# The one-configuration assumption behind the $d^3$ terms: Co²⁺ $3d^7$

Three electrons in a $d$ shell, or three holes as in Co²⁺ $3d^7$, form eight terms ${}^{2S+1}L$, where $L$ is the total orbital angular momentum and $S$ the total spin. Expressed through the Racah parameters $A$, $B$ and $C$, which are combinations of Coulomb integrals defined below, their energies are

$$
\begin{aligned}
E({}^4F)&=3{A}-15B, & E({}^4P)&=3{A},\\
E({}^2G)&=3{A}-11B+3C, & E({}^2F)&=3{A}+9B+3C,\\
E({}^2H)&=E({}^2P)=3{A}-6B+3C, & E({}^2D_\pm)&=3{A}+5B+5C\pm Q,
\end{aligned}\tag{1}
$$

with $Q=\sqrt{193B^2+8BC+4C^2}$.

These formulas assume that the ion stays in one configuration, that is, one set of shell occupations. We derive them in a way that isolates this assumption, then let the holes enter the $3p$ shell as well and find the leading shift of each term. The shift separates ${}^2H$ from ${}^2P$, which no choice of $A$, $B$ and $C$ in (1) can do.

## Premises and conventions

The system is an isolated Co²⁺ ion, such as one in a cobalt deposition plasma, with external fields set to zero. Its Hamiltonian is nonrelativistic and contains a central potential and the Coulomb repulsion between electrons. Spin–orbit coupling is left out, so $L$ and $S$ are conserved. Each shell has one real radial function, and angular momentum states carry Condon–Shortley phases. The shells below $3p$ stay full and those above $3d$ stay empty.

We count holes from the closed shells $3p^63d^{10}$. Rewriting the Hamiltonian in hole operators gives a constant, a one-hole term and a two-hole term. The closed shells are spherical, so the one-hole term gives every $3d$ hole the same energy. The two-hole term has the same pair energies as the repulsion of two electrons. The terms of $3d^7$ are therefore those of $d^3$ plus a common constant, which we drop.

## Term energies from determinants

### Five pair energies

Two $d$ holes can couple to an orbital angular momentum $\lambda=0,1,2,3,4$. Antisymmetry makes the pairs with even $\lambda$ spin singlets and those with odd $\lambda$ spin triplets. A two-body interaction within the shell that is invariant under separate orbital and spin rotations is thus fixed by five pair energies $\varepsilon_\lambda$:

$$
H=\sum_{\lambda=0}^{4}\varepsilon_\lambda N_\lambda,\qquad
N_\lambda=\sum_\mu \hat d^{\,\dagger}_{\lambda\mu}\hat d_{\lambda\mu}.\tag{2}
$$

Here $\hat d^{\,\dagger}_{\lambda\mu}$ creates a normalised pair of $d$ holes, and $\mu$ runs over the orbital and spin projections of the pair. The operator $N_\lambda$ counts pairs of type $\lambda$. Three holes make three pairs, so the $N_\lambda$ add up to three. For now we leave the five $\varepsilon_\lambda$ free.

Between products of orbitals with projections $m$, the interaction has the elements

$$
V(m_1,m_2;m_3,m_4)=\sum_\lambda\langle 2m_1\,2m_2|\lambda M\rangle\langle 2m_3\,2m_4|\lambda M\rangle\,\varepsilon_\lambda ,
$$

where the brackets are Clebsch–Gordan coefficients and $M=m_1+m_2=m_3+m_4$. Two holes with opposite spins have the mean energy $J(m,m')=V(m,m';m,m')$. The table gives the weight of each $\varepsilon_\lambda$ in $J$. The weights do not change when $m$ and $m'$ are swapped or both reversed.

| $m,m'$ | $\varepsilon_0$ | $\varepsilon_1$ | $\varepsilon_2$ | $\varepsilon_3$ | $\varepsilon_4$ |
|---|---|---|---|---|---|
| $2,2$ | 0 | 0 | 0 | 0 | 1 |
| $2,1$ | 0 | 0 | 0 | 1/2 | 1/2 |
| $2,0$ | 0 | 0 | 2/7 | 1/2 | 3/14 |
| $1,1$ | 0 | 0 | 3/7 | 0 | 4/7 |
| $2,-1$ | 0 | 1/5 | 3/7 | 3/10 | 1/14 |
| $1,0$ | 0 | 3/10 | 1/14 | 1/5 | 3/7 |
| $2,-2$ | 1/5 | 2/5 | 2/7 | 1/10 | 1/70 |
| $1,-1$ | 1/5 | 1/10 | 1/14 | 2/5 | 8/35 |
| $0,0$ | 1/5 | 0 | 2/7 | 0 | 18/35 |

Two holes with parallel spins have the energy $T(m,m')=J(m,m')-V(m,m';m',m)$. Swapping $m$ and $m'$ multiplies a Clebsch–Gordan coefficient by $(-1)^\lambda$, so $T$ is twice the odd-$\lambda$ part of $J$.

### The diagonal sums

Write $(m_1,m_2;m_3)$ for the Slater determinant with $m_1$ and $m_2$ spin up and $m_3$ spin down, in that order. Its diagonal energy is $T(m_1,m_2)+J(m_1,m_3)+J(m_2,m_3)$. Write $(m_1,m_2,m_3)$ when all three spins are up; the diagonal energy is then the sum of three $T$ values.

The Hamiltonian does not connect determinants with different total projections $M_L$ or $M_S$. Each block contains one state of every term with $L\ge|M_L|$ and $S\ge|M_S|$. Since a trace does not depend on the basis, the diagonal energies of a block add up to the energies of those terms. This is Slater's diagonal sum rule.

| $M_S$ | $M_L$ | Determinants | New terms |
|---|---|---|---|
| 3/2 | 3 | $(2,1,0)$ | ${}^4F$ |
| 3/2 | 1 | $(2,1,-2)$, $(2,0,-1)$ | ${}^4P$ |
| 1/2 | 5 | $(2,1;2)$ | ${}^2H$ |
| 1/2 | 4 | $(2,0;2)$, $(2,1;1)$ | ${}^2G$ |
| 1/2 | 3 | $(2,-1;2)$, $(2,0;1)$, $(2,1;0)$, $(1,0;2)$ | ${}^2F$ |
| 1/2 | 2 | $(2,-2;2)$, $(2,-1;1)$, $(2,0;0)$, $(2,1;-1)$, $(1,0;1)$, $(1,-1;2)$ | ${}^2D$ twice |
| 1/2 | 1 | $(2,-2;1)$, $(2,-1;0)$, $(2,0;-1)$, $(2,1;-2)$, $(1,-2;2)$, $(1,-1;1)$, $(1,0;0)$, $(0,-1;2)$ | ${}^2P$ |

The multiplicities $(2L+1)(2S+1)$ of these eight terms add up to $\binom{10}{3}$, the number of determinants, so the list is complete.

The third row gives $E({}^2H)=T(2,1)+J(2,2)+J(1,2)=\tfrac32\varepsilon_3+\tfrac32\varepsilon_4$. Subtracting this from the trace of the fourth row gives $E({}^2G)$. Treating each row in the same way, by subtracting the known terms that it contains, yields the pair counts below. A term's energy is the sum of its counts times the $\varepsilon_\lambda$.

| Term | $N_0$ | $N_1$ | $N_2$ | $N_3$ | $N_4$ |
|---|---|---|---|---|---|
| ${}^4F$ | 0 | 3/5 | 0 | 12/5 | 0 |
| ${}^4P$ | 0 | 8/5 | 0 | 7/5 | 0 |
| ${}^2H$ | 0 | 0 | 0 | 3/2 | 3/2 |
| ${}^2G$ | 0 | 0 | 5/7 | 3/2 | 11/14 |
| ${}^2F$ | 0 | 6/5 | 3/7 | 3/10 | 15/14 |
| ${}^2P$ | 0 | 7/10 | 3/2 | 4/5 | 0 |
| Sum of both ${}^2D$ | 4/5 | 3/2 | 17/14 | 3/2 | 69/70 |

### The repeated ${}^2D$

The trace gives the sum of the two ${}^2D$ energies. To separate them we need off-diagonal elements. Call the six determinants with $M_L=2$ and $M_S=\tfrac12$, in the order listed, $\Phi_1,\dots,\Phi_6$. A combination $\sum_i c_i\Phi_i$ has $L=2$ if the raising operator $L_+$ annihilates it. This requires

$$
c_1+c_2+c_6=0,\quad \sqrt6\,(c_2+c_3)+2c_5=0,\quad c_3+c_4=0,\quad 2c_5+\sqrt6\,c_6=0 .
$$

Two orthonormal solutions are

$$
|a\rangle=\tfrac12(\Phi_1-\Phi_2+\Phi_3-\Phi_4),\qquad
|b\rangle=\frac{5\Phi_1-\Phi_2-3\Phi_3+3\Phi_4+2\sqrt6\,\Phi_5-4\Phi_6}{\sqrt{84}} .
$$

Both are doublets, because the list of terms contains no ${}^4D$. Since $H$ commutes with $L_+$, we have $H|a\rangle=H_{aa}|a\rangle+H_{ab}|b\rangle$. Projecting on $\Phi_6$ and $\Phi_3$ gives

$$
\langle\Phi_6|H|a\rangle=-\frac{4H_{ab}}{\sqrt{84}},\qquad
\langle\Phi_3|H|a\rangle=\frac{H_{aa}}{2}-\frac{3H_{ab}}{\sqrt{84}} .
$$

The Slater–Condon rules supply the elements $H_{ij}=\langle\Phi_i|H|\Phi_j\rangle$ on the left. The element $H_{63}$ vanishes because the two determinants differ in all three spin orbitals. The others are

$$
\begin{aligned}
H_{61}&=V(1,-1;2,-2)-V(1,-1;-2,2)=\tfrac25(\varepsilon_3-\varepsilon_1),\\
H_{62}&=V(1,2;2,1)=\tfrac12(\varepsilon_4-\varepsilon_3),\\
H_{64}&=-V(-1,2;2,-1)=\tfrac15\varepsilon_1-\tfrac37\varepsilon_2+\tfrac3{10}\varepsilon_3-\tfrac1{14}\varepsilon_4,\\
H_{31}&=V(0,0;-2,2)=\tfrac15\varepsilon_0-\tfrac27\varepsilon_2+\tfrac3{35}\varepsilon_4,\\
H_{32}&=H_{34}=V(0,0;1,-1)=-\tfrac15\varepsilon_0-\tfrac17\varepsilon_2+\tfrac{12}{35}\varepsilon_4,\\
H_{33}&=\tfrac15\varepsilon_0+\tfrac47\varepsilon_2+\tfrac32\varepsilon_3+\tfrac{51}{70}\varepsilon_4 .
\end{aligned}
$$

Solving for $H_{ab}$ and $H_{aa}$, and taking $H_{bb}$ from the sum of both ${}^2D$ energies, we find

$$
\begin{aligned}
H_{aa}&=\tfrac45\varepsilon_0+\tfrac9{20}\varepsilon_1+\tfrac14\varepsilon_2+\tfrac{21}{20}\varepsilon_3+\tfrac9{20}\varepsilon_4,\\
H_{bb}&=\tfrac{21}{20}\varepsilon_1+\tfrac{27}{28}\varepsilon_2+\tfrac9{20}\varepsilon_3+\tfrac{15}{28}\varepsilon_4,\\
H_{ab}&=3\sqrt{21}\left[\tfrac1{20}(\varepsilon_1-\varepsilon_3)+\tfrac1{28}(\varepsilon_4-\varepsilon_2)\right].
\end{aligned}\tag{3}
$$

The two energies solve the secular equation $(H_{aa}-E)(H_{bb}-E)=H_{ab}^2$.

## Where the assumption enters

The pair counts and (3) hold for any five pair energies. The one-configuration assumption enters when we identify $H$ with the bare Coulomb repulsion inside the $3d$ shell and discard the matrix elements that lead out of it.

Let $u_l(r)$ be $r$ times the normalised radial function of the shell with angular momentum $l$. With the Hartree energy $E_h$ and the Bohr radius $a_0$, the multipole expansion of the repulsion contains the integrals

$$
R^k(l,l')=E_ha_0\iint u_l(r_1)u_{l'}(r_1)\,\frac{r_<^k}{r_>^{k+1}}\,u_l(r_2)u_{l'}(r_2)\,dr_1\,dr_2 ,
$$

where $r_<$ and $r_>$ are the smaller and larger of the two radii. Racah's formula for a scalar product of tensor operators gives the element between a pair in shell $l$ and a pair in shell $l'$, in terms of $3j$ and $6j$ symbols:

$$
\Big\langle l^2\lambda\Big|\frac{E_ha_0}{r_{12}}\Big|l'^2\lambda\Big\rangle
=(-1)^{l+l'+\lambda}(2l+1)(2l'+1)\sum_k
\begin{pmatrix}l&k&l'\\0&0&0\end{pmatrix}^{2}
\begin{Bmatrix}l&l&\lambda\\l'&l'&k\end{Bmatrix}R^k(l,l').\tag{4}
$$

For $l=l'=2$ the $3j$ symbol selects $k=0,2,4$. Write $F^k=R^k(2,2)$ and define

$$
A=F^0-\frac{F^4}{9},\qquad B=\frac{F^2}{49}-\frac{5F^4}{441},\qquad C=\frac{5F^4}{63}.
$$

Then (4) gives

$$
\begin{aligned}
\varepsilon_0&=A+14B+7C, & \varepsilon_1&=A+7B, & \varepsilon_2&=A-3B+2C,\\
\varepsilon_3&=A-8B, & \varepsilon_4&=A+4B+2C .
\end{aligned}\tag{5}
$$

Inserted in the pair counts, these values give the six unrepeated terms of (1). Inserted in (3), they give the secular equation

$$
\begin{vmatrix}3{A}+7B+7C-E&3\sqrt{21}\,B\\3\sqrt{21}\,B&3{A}+3B+3C-E\end{vmatrix}=0 .
$$

Its roots are $3{A}+5B+5C\pm\sqrt{4(B+C)^2+189B^2}$, which completes (1).

The assumption has thus tied five pair energies to three numbers. In particular, $B$ can be read either from the singlet pairs or from the triplet pairs:

$$
B_s=\frac{\varepsilon_4-\varepsilon_2}{7},\qquad B_t=\frac{\varepsilon_1-\varepsilon_3}{15}.
$$

For arbitrary pair energies, the pair counts give

$$
E({}^4P)-E({}^4F)=15B_t,\qquad E({}^2H)-E({}^2P)=\tfrac{21}{2}(B_s-B_t).\tag{6}
$$

Equation (5) makes $B_s=B_t=B$. The coincidence of ${}^2H$ and ${}^2P$ in (1) is therefore a consequence of the assumption, and rotational symmetry does not require it.

## Dropping the assumption

Now let the three holes occupy both $3p$ and $3d$. Moving one or three holes into $3p$ changes the parity, which the Hamiltonian conserves. Moving two does not. Within these shells, $3p^63d^7$ therefore couples to one other configuration, $3p^43d^9$, which has two $p$ holes and one $d$ hole.

### The coupling

The coupling removes a pair of $d$ holes and creates a pair of $p$ holes with the same angular momenta. Two $p$ holes can have $\lambda=0,1,2$, so

$$
W=\sum_{\lambda=0}^{2}\sum_\mu v_\lambda\,\hat p^{\,\dagger}_{\lambda\mu}\hat d_{\lambda\mu},
$$

where $\hat p^{\,\dagger}_{\lambda\mu}$ creates a normalised pair of $p$ holes. The amplitudes $v_\lambda$ follow from (4) with $l=1$ and $l'=2$, for which $k=1,3$. With $g_1=R^1(1,2)/15$ and $g_3=R^3(1,2)/245$,

$$
v_0=-\sqrt{15}\,(2g_1+21g_3),\quad
v_1=-3\sqrt5\,(g_1-7g_3),\quad
v_2=-\sqrt{21}\,(g_1+3g_3).\tag{7}
$$

### Eliminating the upper configuration

Split the wavefunction into a part $\psi_1$ in $3p^63d^7$ and a part $\psi_2$ in $3p^43d^9$. Let $H_1$ and $H_2$ be the Hamiltonians within the two configurations. The Schrödinger equation becomes

$$
(H_1-E)\psi_1+W^\dagger\psi_2=0,\qquad W\psi_1+(H_2-E)\psi_2=0 .
$$

Write $H_2-E=\Delta+K$, where $\Delta>0$ is the difference between the mean energies of the two configurations. The remainder $K$ contains the term splittings of the upper configuration and the offset of $E$ from the lower mean. We take as a premise that the norm of $K$ is smaller than $\Delta$, so that $(\Delta+K)^{-1}$ can be expanded as a geometric series. Its first term gives $\psi_2=-W\psi_1/\Delta$, and hence

$$
H_{\rm eff}=H_1-\frac{W^\dagger W}{\Delta}+O(\Delta^{-2}).
$$

The state $\psi_1$ has no $p$ holes. Acting on it, $\hat p_{\lambda\mu}\hat p^{\,\dagger}_{\lambda'\mu'}$ equals $\delta_{\lambda\lambda'}\delta_{\mu\mu'}$, because the pair that is removed must be the pair that was created. It follows that

$$
W^\dagger W=\sum_{\lambda=0}^{2}v_\lambda^2\sum_\mu\hat d^{\,\dagger}_{\lambda\mu}\hat d_{\lambda\mu}=\sum_{\lambda=0}^{2}v_\lambda^2N_\lambda .
$$

This has the form (2). To order $1/\Delta$, the second configuration lowers three of the five pair energies:

$$
\varepsilon_\lambda\to\varepsilon_\lambda-s_\lambda,\qquad s_\lambda=\frac{v_\lambda^2}{\Delta}\quad(\lambda=0,1,2),\qquad s_3=s_4=0 .\tag{8}
$$

The determinant algebra was done for free pair energies, so it carries over unchanged.

### The shifts

The pair counts give the shifts of the unrepeated terms:

$$
\begin{aligned}
\delta E({}^4F)&=-\tfrac35s_1, & \delta E({}^4P)&=-\tfrac85s_1,\\
\delta E({}^2H)&=0, & \delta E({}^2G)&=-\tfrac57s_2,\\
\delta E({}^2F)&=-\tfrac65s_1-\tfrac37s_2, & \delta E({}^2P)&=-\tfrac7{10}s_1-\tfrac32s_2 .
\end{aligned}\tag{9}
$$

The zero for ${}^2H$ also follows from angular momentum addition. Two $p$ holes and one $d$ hole reach at most $L=4$, so the upper configuration has no $L=5$ term with which ${}^2H$ could mix.

For the ${}^2D$ terms, (3) gives the corrected elements of the secular equation:

$$
\begin{aligned}
H_{aa}&=3{A}+7B+7C-\tfrac45s_0-\tfrac9{20}s_1-\tfrac14s_2,\\
H_{bb}&=3{A}+3B+3C-\tfrac{21}{20}s_1-\tfrac{27}{28}s_2,\\
H_{ab}&=3\sqrt{21}\left(B-\tfrac1{20}s_1+\tfrac1{28}s_2\right).
\end{aligned}
$$

The roots are $\tfrac12(H_{aa}+H_{bb})\pm\sqrt{\tfrac14(H_{aa}-H_{bb})^2+H_{ab}^2}$. Expanding them to first order in the $s_\lambda$ gives

$$
\begin{aligned}
\delta E({}^2D_\pm)={}&-\tfrac25s_0-\tfrac34s_1-\tfrac{17}{28}s_2\\
&\pm\frac{(B+C)\left(-\tfrac45s_0+\tfrac35s_1+\tfrac57s_2\right)+189B\left(\tfrac1{28}s_2-\tfrac1{20}s_1\right)}{Q}.
\end{aligned}\tag{10}
$$

The shift $s_0$ appears in (10) and not in (9), because the six unrepeated terms contain no $\lambda=0$ pairs.

The two readings of $B$ now move in opposite directions: $B_s=B+s_2/7$ and $B_t=B-s_1/15$. By (6) and (7), the degeneracy opens into the gap

$$
E({}^2H)-E({}^2P)=\tfrac7{10}s_1+\tfrac32s_2=\frac{63}{2\Delta}\left[(g_1-7g_3)^2+(g_1+3g_3)^2\right].\tag{11}
$$

The bracket is a sum of squares. At this order ${}^2P$ therefore lies below ${}^2H$ for any radial functions, unless $g_1$ and $g_3$ both vanish.

Finally, for normalised $\psi_1$ the weight of the upper configuration in a term is, to leading order,

$$
w=\|\psi_2\|^2=\frac{\langle W^\dagger W\rangle}{\Delta^2}=-\frac{\delta E}{\Delta}.\tag{12}
$$

## Size of the correction in a model of Co²⁺

The model has two assumed parameters, and all numbers below belong to this model and are not measured properties of cobalt. We assume that the $3p$ and $3d$ shells share the radial function

$$
u(r)^2=\frac{(2\kappa/a_0)^7}{6!}\,r^6e^{-2\kappa r/a_0},
$$

with an assumed exponent $\kappa$ = 3. We also assume a configuration spacing $\Delta$ = 120 eV.

With a shared radial function, $R^k$ no longer depends on $l$ and $l'$. The two orderings of the radii contribute equally. Integrating over the larger radius first gives a polynomial times an exponential, and the remaining integral gives, for $k\le5$,

$$
R^k=4\kappa E_h\,\frac{(5-k)!}{(6!)^2}\sum_{j=0}^{5-k}\frac{(6+k+j)!}{j!\,2^{\,7+k+j}} .
$$

The even integrals are $R^2$ = 11.1 eV and $R^4$ = 7.25 eV, so that $B$ = 0.145 eV and $C$ = 0.576 eV. The parameter $A$ cancels from all intervals between terms. The odd integrals are $R^1$ = 14.8 eV and $R^3$ = 8.82 eV. Equations (7) and (8) then give the following couplings and pair shifts.

| $\lambda$ | $v_\lambda$ (eV) | $s_\lambda$ (eV) |
|---|---|---|
| 0 | −10.6 | 0.928 |
| 1 | −4.92 | 0.201 |
| 2 | −5.01 | 0.209 |

The next table lists each term's interval above ${}^4F$ from (1), its shift from (9) or (10), and the corrected interval. The corrected interval includes the shift of ${}^4F$ itself.

| Term | Interval from (1) (eV) | Shift $\delta E$ (eV) | Corrected interval (eV) | Change of interval (%) |
|---|---|---|---|---|
| ${}^4F$ | 0 | -0.121 | 0 | – |
| ${}^4P$ | 2.171 | -0.322 | 1.970 | -9.3 |
| ${}^2G$ | 2.306 | -0.149 | 2.278 | -1.2 |
| ${}^2P$ | 3.030 | -0.454 | 2.697 | -11.0 |
| ${}^2H$ | 3.030 | 0 | 3.151 | 4.0 |
| ${}^2D_-$ | 3.317 | -0.482 | 2.956 | -10.9 |
| ${}^2F$ | 5.202 | -0.331 | 4.991 | -4.0 |
| ${}^2D_+$ | 8.231 | -0.817 | 7.535 | -8.5 |

The ${}^2H$ interval grows, because ${}^2H$ stays in place while ${}^4F$ moves down. The other six intervals shrink. Every $R^k$ is proportional to $\kappa$, so the uncorrected intervals scale as $\kappa$, the shifts as $\kappa^2/\Delta$ and the percentages as $\kappa/\Delta$.

The intervals above ${}^4F$ of the five lowest excited terms are plotted against $1/\Delta$ at fixed $\kappa$ = 3; to this order they are straight lines that start from the one-configuration values (1) at $1/\Delta=0$. The ${}^2H$ and ${}^2P$ lines leave a common point in opposite directions, and the lower ${}^2D$ drops below ${}^2H$ once $\Delta$ is smaller than 201 eV. The vertical line marks the assumed $\Delta$ = 120 eV, where the lines pass through the corrected intervals of the table.

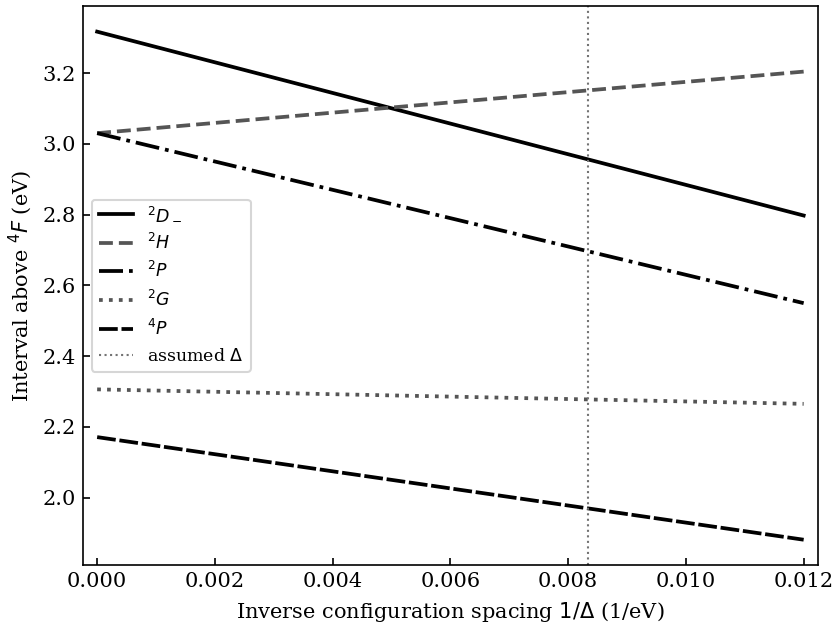

**The degeneracy is lifted.** The gap (11) is 0.454 eV, or 15.0 % of the uncorrected interval between these terms and ${}^4F$. Equation (1) assigns one energy to both terms. Any fit of $A$, $B$ and $C$ to the corrected levels therefore misses at least one of the two by 0.227 eV or more.

**The order of the terms changes.** By (1), the lower ${}^2D$ lies 0.287 eV above ${}^2H$. With the correction it lies 0.195 eV below. The separation of the two ${}^2D$ roots falls from 4.91 eV to 4.58 eV.

**The value extracted for $B$ depends on the interval used.** By (6), the quartet interval returns $B_t$ = 0.131 eV, which is 9.3 % below the Coulomb value. The singlet pairs give $B_s$ = 0.175 eV, which is 20.6 % above it.

**The admixture is below one per cent in every term.** By (12), the weight of $3p^43d^9$ is 0.38 % in ${}^2P$ and reaches its largest value, 0.68 %, in the upper ${}^2D$. A shift equals minus this weight times $\Delta$, and $\Delta$ is 40 times the uncorrected ${}^2P$ interval. This ratio is how a weight below one per cent changes that interval by about a tenth.

## Range of validity

Equation (1) holds for three electrons or three holes in one $d$ shell with a single radial function, under a nonrelativistic Hamiltonian without spin–orbit coupling or external fields. Equations (8) to (11) keep these premises but admit $3p^43d^9$ alongside $3p^63d^7$. They give the contribution of that configuration to order $1/\Delta$, provided the norm of $K$ is smaller than $\Delta$. The numerical values rest in addition on the shared radial function and the assumed $\kappa$ and $\Delta$.